# Curve of growth for a broadband infrared gas detector

## Setting, model and conventions

An infrared beam crosses the exhaust duct of a nitride tool, and a filter instrument monitors ammonia near 10 µm, that is, near 1000 cm⁻¹. The exhaust is treated as nitrogen carrying a small mole fraction $x$ of ammonia at total pressure $p$ and temperature $T$. The beam path has length $L$. With the ideal gas law, the absorber column in molecules per area is

$$u=\frac{x\,p\,L}{k_BT}.$$

The absorption band is represented by a model: $N$ equal Lorentz lines inside a rectangular filter of width $\Delta$, measured in wavenumbers. Each line has strength $S$ and half width at half maximum $g$. Its absorption cross section at wavenumber $\nu$ is

$$k(\nu)=\frac{S}{\pi}\,\frac{g}{(\nu-\nu_0)^2+g^2},\qquad \int_{-\infty}^{\infty}k\,d\nu=S .$$

The premises are:

- The Beer–Lambert law holds at each wavenumber, and the gas neither emits nor scatters into the detector.
- The source spectrum and detector response are constant across the filter.
- Overlap between lines, and the parts of their wings outside the filter, are neglected.
- At fixed temperature, $S$ is constant and $g$ is proportional to total pressure, independent of the ammonia fraction.

If $\Phi_0$ is the detected power without ammonia and $\Phi$ the power with it, the signal is

$$A=1-\frac{\Phi}{\Phi_0}=\frac{N W}{\Delta},\qquad W=\int_{-\infty}^{\infty}\left[1-e^{-k(\nu)u}\right]d\nu .$$

The equivalent width $W$ is the width of a completely black rectangle that removes as much power as the line. The dependence of $W$ on $u$ is the curve of growth.

## The equivalent width

Define

$$y=\frac{Su}{2\pi g}.$$

The optical depth at the line centre is $Su/(\pi g)=2y$, so $y$ measures saturation. Differentiating $W$ with respect to the column gives

$$\frac{dW}{du}=\int_{-\infty}^{\infty}k\,e^{-ku}\,d\nu .$$

Substitute $\nu-\nu_0=g\tan(\theta/2)$. Then $k\,d\nu=S\,d\theta/(2\pi)$ and $ku=2y\cos^2(\theta/2)=y(1+\cos\theta)$. Hence

$$\frac{dW}{du}=\frac{S}{2\pi}\int_{-\pi}^{\pi}e^{-y(1+\cos\theta)}\,d\theta=S\,e^{-y}I_0(y),$$

where $I_n$ denotes a modified Bessel function of the first kind.

To integrate this, consider $F(y)=y\,e^{-y}[I_0(y)+I_1(y)]$. The relations $I_0'=I_1$ and $I_1'=I_0-I_1/y$ give

$$F'(y)=e^{-y}\left[(1-y)(I_0+I_1)+y(I_1+I_0)-I_1\right]=e^{-y}I_0(y).$$

Since $W=0$ at $u=0$ and $du=(2\pi g/S)\,dy$,

$$\boxed{W=2\pi g\,F(y)=2\pi g\,y\,e^{-y}\left[I_0(y)+I_1(y)\right]}.$$

For $y\to0$, $I_0\to1$ and $I_1\to0$, so $W\to Su$. For $y\to\infty$, both Bessel functions approach $e^y/\sqrt{2\pi y}$, so

$$W\to 2\pi g\sqrt{\frac{2y}{\pi}}=2\sqrt{Sgu}.$$

The signal therefore passes from a linear to a square-root dependence on column. In the second regime the line centre is black, and further absorption comes from the wings. The wing optical depth at distance $\delta$ from the centre is approximately $2yg^2/\delta^2$ for $\delta\gg g$. It reaches unity at $\delta=g\sqrt{2y}$, which grows as $\sqrt{Sgu}$.

## Logarithmic slopes

The response to a changed condition follows from

$$\beta(y)=\left(\frac{\partial\ln W}{\partial\ln u}\right)_g=\frac{yF'}{F}=\frac{I_0(y)}{I_0(y)+I_1(y)}.$$

Because $W=2\pi g\,F(Su/2\pi g)$, broadening at fixed column has the complementary slope

$$\left(\frac{\partial\ln W}{\partial\ln g}\right)_u=1-\beta(y).$$

The range of $\beta$ follows from the ratio $r=I_1/I_0$. The integral representations of the Bessel functions make $r$ the mean of $\cos\theta$ over $-\pi<\theta<\pi$ with weight $e^{y\cos\theta}$. Differentiating that mean gives

$$r'(y)=\langle\cos^2\theta\rangle-\langle\cos\theta\rangle^2>0 .$$

Thus $r$ rises from 0 to 1 as $y$ runs from zero to infinity, and $\beta=1/(1+r)$ falls from 1 to $1/2$. These monotonic slopes supply both the sign of a response and bounds on its size.

## The question

The reference state has $p=$ 1 atm, $T=$ 300 K, $x=$ 0.2 % and $L=$ 50 cm. The assumed line parameters are $S=$ 5 × 10⁻¹⁹ cm (cm⁻¹ per molecule cm⁻²) and $g=$ 0.1 cm⁻¹. The filter is assumed to have $\Delta=$ 50 cm⁻¹ and to contain $N=$ 10 lines. The numerical results below belong to this model.

How does the signal respond to each of the following changes, made separately from the reference state?

1. **Dilution.** Extra nitrogen doubles the total molar flow. The ammonia flow, total pressure and temperature stay fixed.
2. **Longer path.** The beam path is doubled at unchanged gas composition, pressure and temperature.
3. **Lower pressure.** Total pressure is halved at fixed mole fraction, path and temperature.
4. **Added nitrogen at fixed ammonia density.** A gas sample in the reference state fills a closed cell with the same beam path. Nitrogen is added until total pressure has doubled, at fixed temperature.

A fifth change concerns the interlock:

5. **Linear calibration.** The correct curved calibration is replaced by a straight line with the slope found at trace concentration. The alarm is set to the signal that this line assigns to the reference mole fraction. At what true mole fraction does it trip?

## Prediction by reasoning

Let $y_0$ and $\beta_0$ be the reference values of $y$ and $\beta$, and let $\rho$ be the new signal divided by the reference signal. Since $N$ and $\Delta$ stay fixed, $\rho$ is also the ratio of equivalent widths.

**Dilution.** The mole fraction and column are halved, while $g$ is unchanged. The signal falls. The line becomes less saturated during dilution, so its slope rises from $\beta_0$ towards 1. Integrating the slope over $\ln u$ gives

$$\frac12<\rho_1<2^{-\beta_0}.$$

The fractional signal loss is therefore smaller than the fractional ammonia loss.

**Longer path.** The column doubles at fixed $g$. The signal rises, but the growing saturation lowers the slope from $\beta_0$ towards $1/2$. Hence

$$\sqrt2<\rho_2<2^{\beta_0}.$$

Doubling the path gives less than twice the signal.

**Lower pressure.** Both $u$ and $g$ are halved, so $y$ is unchanged. The optical depth at the centre stays the same, while the whole absorption profile contracts by a factor of two in wavenumber. Therefore

$$\rho_3=\frac12 .$$

This follows at any degree of saturation within the stated premises. Dilution and pressure reduction remove the same number of absorbers from the beam, but dilution leaves the lines broader and hence produces the larger remaining signal.

**Added nitrogen.** The ammonia column is fixed and $g$ doubles. Broadening moves absorption from the saturated centre into the wings, where the transmitted power is larger. The signal rises although no ammonia has been added. During this change $y$ falls to $y_0/2$, so $1-\beta$ falls from its reference value and

$$1<\rho_4<2^{1-\beta_0}.$$

The boxed formula also gives a relation between two changes:

$$\rho_4=\frac{2F(y_0/2)}{F(y_0)}=2\rho_1 .$$

**Linear calibration.** The trace slope assigns $A_{\rm set}=NSu_0/\Delta$ to the reference column $u_0$. The true curve lies below this line, because $dW/du=S e^{-y}I_0(y)<S$ for $y>0$. The alarm therefore trips at a larger mole fraction than intended.

The square-root limit bounds the shift. Since $\beta>1/2$, the quantity $F/\sqrt y$ increases with $y$ towards $\sqrt{2/\pi}$. Thus $F(y)<\sqrt{2y/\pi}$. At the true trip point $y_t$, the condition $W=Su_0$ becomes $F(y_t)=y_0$, and hence

$$y_t>\frac{\pi y_0^2}{2},\qquad \frac{x_t}{x_0}=\frac{y_t}{y_0}>\frac{\pi y_0}{2}.$$

Here $x_0$ is the reference mole fraction and $x_t$ the true mole fraction at the trip point, with $p$, $T$, $L$ and $g$ fixed.

## Calculation

The reference column is $u_0=$ 2.45 × 10¹⁸ cm⁻², which gives $y_0=$ 1.95. At a line centre, the transmitted fraction is $e^{-2y_0}=$ 2.04 %. The equivalent width is 0.648 cm⁻¹ per line, and the detector signal is $A_0=$ 13.0 %.

The local slope is $\beta_0=$ 0.592. A small relative increase in ammonia therefore produces 0.592 times that relative increase in signal. The same small relative increase in line width at fixed column produces 0.408 times that relative increase.

For the four physical changes, the boxed formula is evaluated with the new $u$ and $g$:

| Change | Column factor | Width factor | New $y$ | Lower bound on $\rho$ | Upper bound on $\rho$ | Calculated $\rho$ | New signal (%) |
|---|---:|---:|---:|---:|---:|---:|---:|
| Dilution | 1/2 | 1 | 0.973 | 1/2 | 0.663 | 0.641 | 8.31 |
| Longer path | 2 | 1 | 3.89 | 1.41 | 1.51 | 1.48 | 19.1 |
| Lower pressure | 1/2 | 1/2 | 1.95 | 1/2 | 1/2 | 0.500 | 6.48 |
| Added nitrogen | 1 | 2 | 0.973 | 1 | 1.33 | 1.28 | 16.6 |

For the lower-pressure case, the two bounds coincide because the result is an equality.

Dilution lowers the signal by 35.9 %, although the ammonia mole fraction falls by half. Suppose an instrument uses a straight line through zero and the reference point. After dilution it displays 0.128 %, while the true mole fraction is 0.100 %. It reads high at this intermediate concentration because the chord lies below the concave curve of growth.

The longer path raises the signal by 47.5 %. Added nitrogen raises it by 28.3 % at constant ammonia column. An instrument that converts this latter signal with the calibration for the original pressure would report an ammonia increase that has not occurred.

For the linear calibration, the alarm signal is $A_{\rm set}=$ 24.5 %. Solving $F(y_t)=y_0$ numerically gives $y_t=$ 6.21, and therefore

$$x_t=x_0\frac{y_t}{y_0}.$$

The true trip mole fraction is 0.638 %, which is 3.19 times the intended value. The analytic lower bound is 0.612 %. At the intended trip mole fraction of 0.2 %, the linear instrument displays 0.106 %, so the interlock remains untripped.

The signal $A$ is plotted against the ammonia mole fraction on logarithmic axes, with $p=$ 1 atm, $T=$ 300 K, $L=$ 50 cm and the assumed line and filter parameters held fixed. The curve of growth leaves the trace-slope line and bends towards the square-root limit. The straight line reaches the alarm signal at the intended 0.2 %, whereas the true curve reaches it only at 0.638 %.

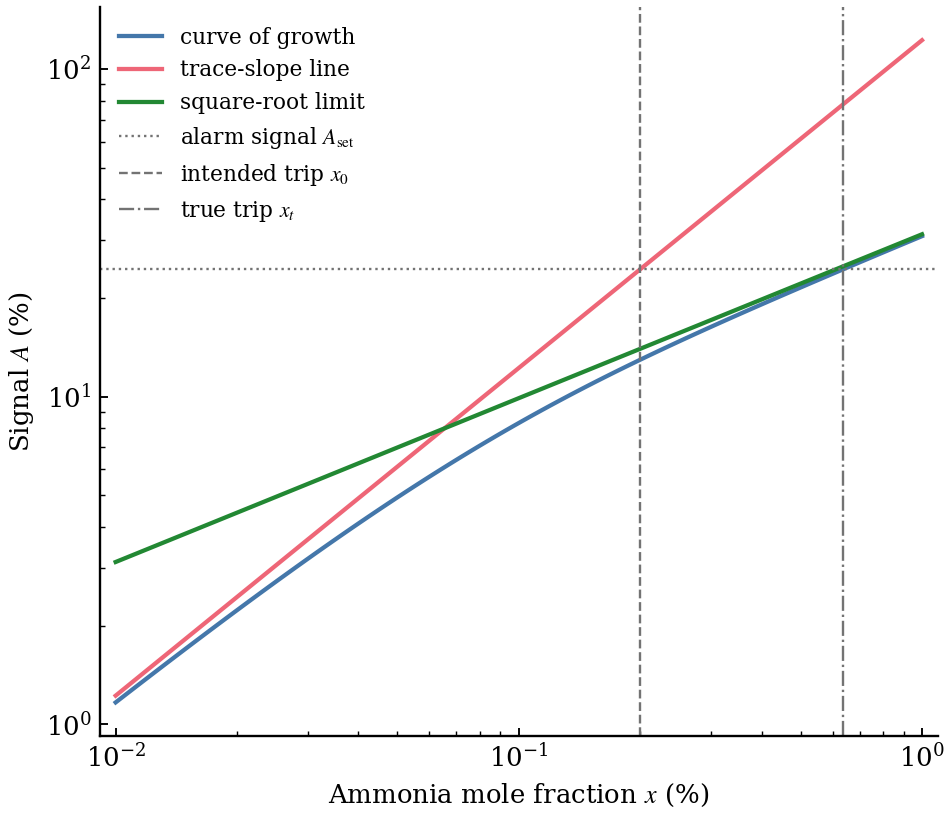

The two straight-line calibrations err in opposite directions. A chord from zero to the reference point reads high between its endpoints. The tangent at zero reads low at every positive concentration. Both errors follow from the concavity of $W(u)$ at fixed $g$, since

$$\frac{d^2W}{du^2}=-\int_{-\infty}^{\infty}k^2e^{-ku}\,d\nu<0 .$$

## Answer

Dilution multiplies the signal by 0.641, doubling the path by 1.48, halving the pressure at fixed mole fraction by 0.500, and doubling the pressure with nitrogen at fixed ammonia density by 1.28. The trace-slope calibration shifts the interlock from 0.2 % to 0.638 % ammonia. A calibration that inverts $A=2\pi gN F(y)/\Delta$ with the width $g$ at the actual total pressure removes these conversion errors within the model.